# Unit-capacitor mismatch of a column converter, inferred from step errors

## Problem

Each column of a silicon image sensor has a successive-approximation converter with a binary-weighted array of $N=$ 12 bits. Bit $k$ (with $k=0,\dots,N-1$) switches $2^k$ unit capacitors between ground and the reference voltage $V_\mathrm{ref}$. The capacitance of unit $i$ is $C(1+\varepsilon_i)$. The $\varepsilon_i$ are independent and Gaussian, with zero mean and unknown rms value $u$. A constant capacitance $C_T$ connects the top plate to ground.

In a test mode the array of each column is forced to chosen codes and its output level is read. Levels are normalised column by column, so that code 0 reads 0 and code $2^N-1$ reads $2^N-1$. One unit on this scale is called a step. The height of the transition from code $2^k-1$ to code $2^k$ is then recorded, and $s_k$ denotes the rms deviation of this height from 1 over $K=$ 2000 columns. Each recorded height also carries a Gaussian reading error of zero mean and unknown rms value $r$, the same for all transitions. The reading errors are independent of one another and of the capacitors.

The following values were made for this exercise and are rounded to $q=$ 0.001 step.

| Transition | $k$ | $s_k$ (steps) |
|---|---|---|
| $2^{11}-1\to2^{11}$ | 11 | 0.201 |
| $2^{9}-1\to2^{9}$ | 9 | 0.108 |
| $2^{5}-1\to2^{5}$ | 5 | 0.055 |

(a) Derive the dependence of $s_k^2$ on $u$ and $r$.

(b) Infer $u$ and $r$ from the transitions $k=11$ and $k=5$.

(c) Derive their standard errors.

(d) Test the model with the transition $k=9$.

(e) Find the rms error of the midscale level. Find the largest number of bits for which three rms deviations of the major step stay below one step, with $u$ unchanged.

## Solution

### (a) Variance of a step

The top plate starts uncharged with all bottom plates at ground. After switching, charge conservation gives the level

$$V_D=V_\mathrm{ref}\,\frac{C_\mathrm{on}(D)}{C_\Sigma+C_T},$$

where $C_\mathrm{on}(D)$ is the capacitance switched to $V_\mathrm{ref}$ at code $D$ and $C_\Sigma$ is the sum over all $y=2^N-1$ switched units. Normalisation removes $V_\mathrm{ref}$ and $C_T$:

$$L_D=y\,\frac{C_\mathrm{on}(D)}{C_\Sigma}.$$

At the transition to code $2^k$, bit $k$ turns on and all lower bits turn off. Give a unit the weight $w_i=+1$ if it turns on, $-1$ if it turns off and 0 otherwise. There are $2^k$ weights $+1$ and $2^k-1$ weights $-1$, so

$$\sum_i w_i=1,\qquad \sum_i w_i^2=2^{k+1}-1.$$

With $\bar\varepsilon=\frac1y\sum_i\varepsilon_i$, the deviation of the step height from 1 is

$$\frac{1+\sum_i w_i\varepsilon_i}{1+\bar\varepsilon}-1=\frac{\sum_i (w_i-1/y)\,\varepsilon_i}{1+\bar\varepsilon}.$$

To first order in the mismatch the denominator is 1. The variance of the numerator is $u^2a_k$, with

$$a_k=\sum_i\left(w_i-\frac1y\right)^2=2^{k+1}-1-\frac{2}{y}+\frac{1}{y}=2^{k+1}-1-\frac1y .$$

The independent reading error adds its own variance. The expected value of the squared data is therefore

$$\boxed{\langle s_k^2\rangle=u^2a_k+r^2}$$

For the array at hand, $a_{11}=$ 4094.9998, $a_9=$ 1022.9998 and $a_5=$ 62.9998.

### (b) Inference of the two parameters

The relation is linear in $u^2$ and $r^2$. Equating the measured squares at $k=11$ and $k=5$ to their expected values gives

$$u^2=\frac{s_{11}^2-s_5^2}{a_{11}-a_5},\qquad r^2=\frac{a_{11}s_5^2-a_5s_{11}^2}{a_{11}-a_5}.$$

The data yield

- $u=$ 0.304 percent,
- $r=$ 0.0494 step.

If the reading error were left out, the major transition alone would give $u=s_{11}/\sqrt{a_{11}}=$ 0.314 percent. This exceeds the result above by 1.8 of the standard errors derived next.

The first-order step in (a) can now be checked: $\bar\varepsilon$ has the rms value $u/\sqrt y=$ 4.8 × 10⁻⁵, which is the rms relative change that the omitted denominator makes to first order.

### (c) Propagation of the data errors

**Sampling.** Let $x$ be a Gaussian deviation with zero mean and variance $\sigma^2$. Its square has variance

$$\langle x^4\rangle-\sigma^4=3\sigma^4-\sigma^4=2\sigma^4 .$$

The mean of $K$ independent squares has variance $2\sigma^4/K$, in which $\sigma^2$ is estimated by $s_k^2$.

**Rounding.** The rounding error of $s_k$ is modelled as independent and uniform between $-q/2$ and $q/2$. Its variance is $q^2/12$, and the derivative $2s_k$ of $s_k^2$ carries it into the square. The two contributions add to

$$v_k=\frac{2s_k^4}{K}+\frac{s_k^2q^2}{3}.$$

**Correlation between transitions.** The same capacitors enter several steps. For $j<k$, the $2^j$ units of bit $j$ contribute $-1$ each to $\sum_i w_iw_i'$, and the $2^j-1$ units below it contribute $+1$ each. The sum is $-1$, and normalisation adds $-1/y$. The covariance of two step heights is thus

$$-u^2\left(1+\frac1y\right).$$

By Isserlis's theorem for jointly Gaussian variables, the covariance of their squares is twice the square of this value. The resulting correlation coefficient of two measured squares is largest for the pair with the smallest product $s_js_k$, namely $k=9$ and $k=5$, where it is 2.4 × 10⁻⁶. The squares are therefore treated as independent below.

**Result.** Linear propagation through the formulas of (b), with $\delta u=\delta(u^2)/(2u)$ and $\delta r=\delta(r^2)/(2r)$, gives

$$\sigma_u=\frac{\sqrt{v_{11}+v_5}}{2u\,(a_{11}-a_5)},\qquad
\sigma_r=\frac{\sqrt{a_{11}^2v_5+a_5^2v_{11}}}{2r\,(a_{11}-a_5)}.$$

Hence

- $u=$ (0.304 ± 0.005) percent,
- $r=$ (0.0494 ± 0.0011) step.

The term $v_{11}$ supplies 99.4 percent of the variance of $u$. The errors of $u$ and $r$ are correlated, because both results use the same two data. Their correlation coefficient is

$$\rho=-\frac{a_5v_{11}+a_{11}v_5}{\sqrt{(v_{11}+v_5)\,(a_{11}^2v_5+a_5^2v_{11})}},$$

which equals −0.27. The negative sign means that an overestimate of $r$ tends to accompany an underestimate of $u$.

### (d) Test with the third transition

The predicted square at $k=9$ is a weighted mean of the two squares already used:

$$p=u^2a_9+r^2=\alpha s_{11}^2+(1-\alpha)s_5^2,\qquad \alpha=\frac{a_9-a_5}{a_{11}-a_5}.$$

This form includes the correlation of $u$ and $r$ automatically. The prediction is $\sqrt p=$ 0.109 step, against the datum 0.108 step. The difference of the squares, divided by its standard error, is

$$z=\frac{s_9^2-p}{\sqrt{v_9+\alpha^2v_{11}+(1-\alpha)^2v_5}},$$

and has the value −0.53. The third datum agrees with the model within one standard error.

Bit number $k$ runs along the horizontal axis of the figure, which shows the rms deviation of the step height for $N=$ 12 with $u=$ 0.304 percent and $r=$ 0.0494 step held fixed; the curves are drawn through the integer values of $k$ as a guide. The model passes through the data at $k=5$ and $k=11$ by construction and close to the test datum at $k=9$. The mismatch contribution crosses the reading error at $k\approx$ 7.0, so the transition $k=5$ mainly fixes $r$ and the transition $k=11$ mainly fixes $u$.

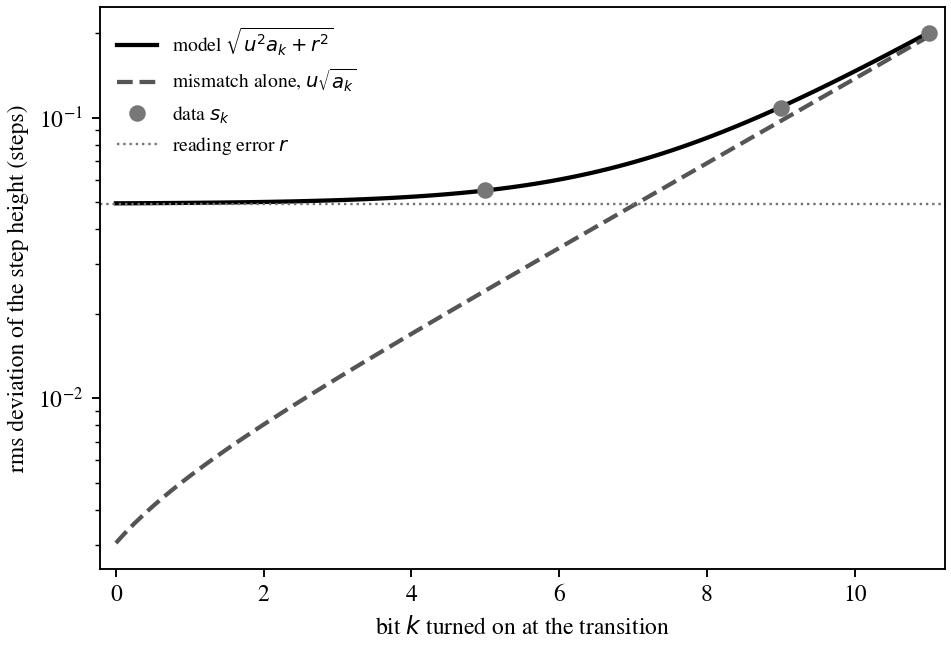

### (e) Midscale error and matching limit

**Level error.** At code $D$, a number $D$ of the $y$ units is on. To first order the level deviates by $\sum_\mathrm{on}\varepsilon_i-D\bar\varepsilon$. Its variance is

$$u^2\left[D\left(1-\frac Dy\right)^2+(y-D)\frac{D^2}{y^2}\right]=u^2\,\frac{D(y-D)}{y}.$$

This parabola in $D$ is largest at the two codes next to $y/2$, which are $M=2^{N-1}$ and $M-1$. Inserting $D=M=(y+1)/2$ gives

$$\sigma_\mathrm{mid}=\frac u2\sqrt{y-\frac1y}=\frac12\,u\sqrt{a_{N-1}} .$$

The midscale error is half the rms deviation $\sigma_\mathrm{step}=u\sqrt{a_{N-1}}$ of the major step. The factor follows column by column. The units on at code $M$ are those off at code $M-1$, so $L_M+L_{M-1}=y$. The two level errors are equal and opposite, and the step error is twice the error at $M$.

With the inferred $u$, and with the relative error of $u$ carried over unchanged,

- $\sigma_\mathrm{step}=$ (0.195 ± 0.003) step,
- $\sigma_\mathrm{mid}=$ (0.0974 ± 0.0017) step.

The value $\sigma_\mathrm{mid}$ is the column-to-column fixed-pattern error of the midscale level that remains after both end points of each column have been corrected. Replacing $y-1/y$ by $2^N$ gives the short form $\sigma_\mathrm{mid}\approx u\,2^{N/2-1}$, which is larger by the fraction 1.2 × 10⁻⁴.

**Number of bits.** Any code except 0 can be written as an odd number times $2^k$. The transition up to it turns bit $k$ on and all lower bits off, so its variance is $u^2a_k$. Since $a_k$ grows with $k$, the major step has the largest variance of all steps. The requirement is

$$3u\sqrt{y-\frac1y}<1,\qquad y=2^N-1,$$

and its left side grows with $N$.

| $N$ | $3\sigma_\mathrm{step}$ (steps) |
|---|---|
| 12 | 0.584 |
| 13 | 0.827 |
| 14 | 1.17 |

**The matching limit is 13 bits.** It stays the same when $u$ is shifted by two standard errors in either direction.

**Cost of one bit more.** If the major step is negative, then $L_M<L_{M-1}$. With a noiseless comparator, an input below $L_M$ is then also below $L_{M-1}$, and code $M-1$ is never produced. The step height is Gaussian with mean 1 and rms deviation $\sigma_\mathrm{step}$, so the expected fraction of columns with this fault is

$$P=\tfrac12\,\mathrm{erfc}\!\left(\frac{1}{\sqrt2\,\sigma_\mathrm{step}}\right),\qquad
\sigma_P=\frac{1}{\sqrt{2\pi}\,\sigma_\mathrm{step}}\exp\!\left(-\frac{1}{2\sigma_\mathrm{step}^2}\right)\frac{\sigma_u}{u}.$$

For 14 bits this gives $P=$ (0.51 ± 0.07) percent. The relative error of $P$ is 7.4 times that of $u$.